# Richardson constants of an oxide cathode whose Fermi level moves

## 1. Premises and result

- Emission is saturated, with zero field at the surface. The surface is uniform.
- The work function $W(T)=E_{\rm vac}-E_F$ is many times $kT$. The reflection coefficient $r$ is constant.
- $k$ is the Boltzmann constant, $e>0$ the elementary charge, $m$ the free-electron mass, $J$ the magnitude of the current density.

Richardson's law:

$$J=A_0(1-r)\,T^2e^{-W(T)/kT},\qquad A_0=\frac{4\pi m e k^2}{h^3}.$$

Plot $\ln(J/T^2)$, with $J/T^2$ as a number in a fixed unit, against $x=1/kT$. The constants $W^*$ and $A^*$ belong to the tangent at the chosen $T$: slope $-W^*$, intercept $\ln A^*$.

Since $dT/dx=-kT^2$,

$$-\frac{d(xW)}{dx}=-W+T\frac{dW}{dT}\quad\Rightarrow\quad W^*=W-T\frac{dW}{dT}.$$

Extending the tangent to $x=0$ adds $W^*/kT$ to $\ln(J/T^2)$:

$$A^*=A_0(1-r)\exp\!\left(-\frac1k\frac{dW}{dT}\right).$$

**Cooling.** Emitted electrons have kinetic energies distributed as $\varepsilon e^{-\varepsilon/kT}$, so their mean is $2kT$. Let each replacement electron bring in the energy $E_F$ (lead with zero Peltier coefficient). The heat removed per emitted electron is then

$$q=W+2kT=W^*+T\frac{dW}{dT}+2kT.$$

## 2. Model of the coating

The BaO–SrO coating is modelled as an n-type semiconductor with flat bands and uniform $E_F$. Donors of density $N_d$ lie $E_d$ below the conduction band edge $E_c$, with spin degeneracy 2. The electron affinity $\chi$ and $E_d$ do not depend on $T$. With $\zeta=E_c-E_F$,

$$W=\chi+\zeta,\qquad n=N_ce^{-\zeta/kT},\qquad N_c=2\left(\frac{2\pi m^*_e kT}{h^2}\right)^{3/2}.$$

The donor occupation gives, for ionised and neutral donors,

$$\frac{nN_d^+}{N_d^0}=N_1,\qquad N_1=\frac{N_c}{2}e^{-E_d/kT}.$$

Without acceptors $N_d^+=n$. For $n\ll N_d$, $n=\sqrt{N_dN_1}$, hence

$$W=\chi+\frac{E_d}{2}+\frac{kT}{2}\ln\frac{2N_c}{N_d}.$$

Because $N_c\propto T^{3/2}$,

$$\frac{dW}{dT}=\frac k2\left[\ln\frac{2N_c}{N_d}+\frac32\right],$$

$$W^*=\chi+\frac{E_d}{2}-\frac34kT,\qquad A^*=A_0(1-r)\,e^{-3/4}\sqrt{\frac{N_d}{2N_c}}.$$

At fixed $T$ and $\chi$, $J\propto n$.

**Baseline.** $T=$ 1000 K. Assumed parameters: $\chi=$ 0.7 eV, $E_d=$ 1.4 eV, $N_d=$ 10¹⁸ cm⁻³, $r=$ 0.1, effective mass $m_e^*=m$, and an equal density of states for the valence band. The model gap is set to the compiled value for BaO, 4.4 eV (Abedi 2022); it enters through the hole density $p$ alone.

| Quantity | Baseline |
|---|---|
| $W$ | 1.65 eV |
| $dW/dT$ | 0.311 meV/K |
| $W^*$ | 1.34 eV |
| $A^*$ | 2.92 A cm⁻² K⁻² |
| $J$ | 0.544 A cm⁻² |
| $q$ | 1.82 eV |

## 3. Question

One condition is changed at a time. Predict the sign and size of the response of $W^*$, $A^*$, $J$ and $q$.

1. $\chi$ falls by 0.1 eV.
2. $N_d$ is made four times larger.
3. $E_d$ grows by 0.2 eV.
4. Fully ionised acceptors are added, with density $N_a=N_d/2$.
5. The tangent is taken at 1100 K.

## 4. Answers

### Change 1: lower affinity

**Reasoning.** The shift of $W$ is the same at every $T$, so $dW/dT$ stays. The slope becomes less steep, the intercept stays, and $J$ rises.

**Calculation.** $W^*$, $W$ and $q$ each fall by 0.1 eV. $A^*$ is unchanged. $J$ is multiplied by $e^{|\Delta\chi|/kT}=$ 3.19.

### Change 2: more donors

**Reasoning.** $n\propto\sqrt{N_d}$ at every $T$, so the plot moves up parallel to itself. The slope does not show that $E_F$ has risen; the intercept and the cooling do.

**Calculation.** $\Delta W^*=0$; $A^*$ and $J$ double. The work function changes by

$$\Delta W=-\frac{kT}{2}\ln4=-kT\ln2,$$

so $W$ and $q$ fall by 0.0597 eV.

### Change 3: deeper donors

**Reasoning.** Fewer donors are ionised, so $J$ falls. $E_F$ follows half the displacement of the donor level, and this half is independent of $T$. The slope steepens; the intercept stays.

**Calculation.** $W^*$, $W$ and $q$ rise by $\Delta E_d/2=$ 0.100 eV. $A^*$ is unchanged. $J$ is multiplied by $e^{-\Delta E_d/2kT}=$ 0.313.

### Change 4: compensation

**Reasoning.** Acceptors take electrons from half of the donors. $N_d^+$ is now set by $N_a$, not by $n$, which ties $E_F$ to the donor level. The slope therefore contains all of $E_d$. $E_F$ moves less with $T$, so $A^*$ rises, although $J$ falls.

**Calculation.** For $n\ll N_a$, $N_d^+=N_d^0=N_d/2$, and $n=N_1$:

$$W=\chi+E_d+kT\ln2,\qquad \frac{dW}{dT}=k\ln2,$$

$$W^*=\chi+E_d,\qquad A^*=\tfrac12A_0(1-r).$$

- $W^*$ rises by $E_d/2+\tfrac34kT=$ 0.765 eV.
- $A^*$ is multiplied by 18.5.
- $J$ is multiplied by $N_1/\sqrt{N_dN_1}=$ 0.00259.
- $q$ rises by 0.513 eV.

The larger intercept is outweighed by the steeper slope.

Compensation is shown here by the tangents taken at $T=$ 1000 K and extended to $x=0$, without acceptors and with $N_a=N_d/2$, at the baseline values of $\chi$, $E_d$, $N_d$ and $r$. The compensated line starts higher at $x=0$, but it falls more steeply, crosses the other line and lies well below it at the point of tangency.

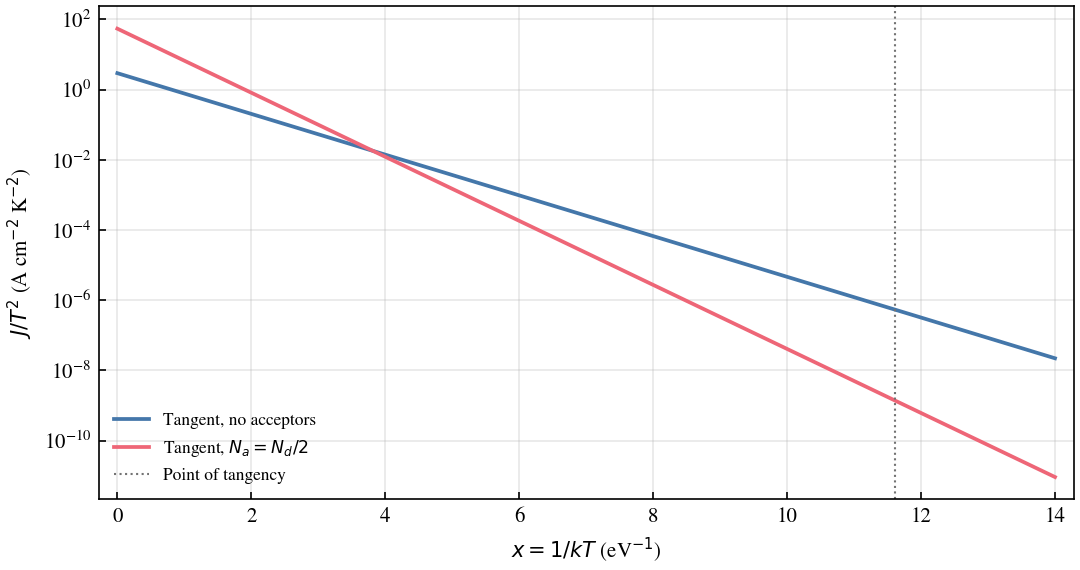

### Change 5: hotter cathode

**Reasoning.** $dW/dT>0$, so $W$ rises. $W^*$ contains $-\tfrac34kT$, so it falls: the two work functions move in opposite directions. $A^*\propto N_c^{-1/2}\propto T^{-3/4}$ falls. The current rises, since

$$\frac{d\ln J}{dT}=\frac2T+\frac{W^*}{kT^2}>0.$$

**Calculation.**

- $W^*$ falls by $\tfrac34k\Delta T=$ 0.00646 eV.
- $W$ rises by 0.0314 eV.
- $A^*$ is multiplied by 0.931.
- $J$ is multiplied by 4.93.
- $q$ rises by $\Delta W+2k\Delta T=$ 0.0487 eV.

## 5. Summary and check of premises

| Change | $\Delta W^*$ (eV) | Factor in $A^*$ | Factor in $J$ | $\Delta q$ (eV) |
|---|---|---|---|---|
| 1. Lower $\chi$ | −0.1 | 1 | 3.19 | −0.1 |
| 2. More donors | 0 | 2 | 2 | −0.0597 |
| 3. Deeper donors | +0.100 | 1 | 0.313 | +0.100 |
| 4. Compensation | +0.765 | 18.5 | 0.00259 | +0.513 |
| 5. Higher $T$ | −0.00646 | 0.931 | 4.93 | +0.0487 |

- Without acceptors, $n/N_d$ is at most 0.00583 (change 5), consistent with $n\ll N_d$.
- With acceptors, $n/N_a=$ 1.34 × 10⁻⁵, consistent with $n\ll N_a$.
- $p/n$ is at most 3.45 × 10⁻⁸ (change 4), so holes may be left out of the charge balance.

In this model, a change of slope alone fixes neither the change of $J$ nor that of $q$: change 2 leaves the slope fixed while both respond, and change 5 lowers $W^*$ while $q$ rises.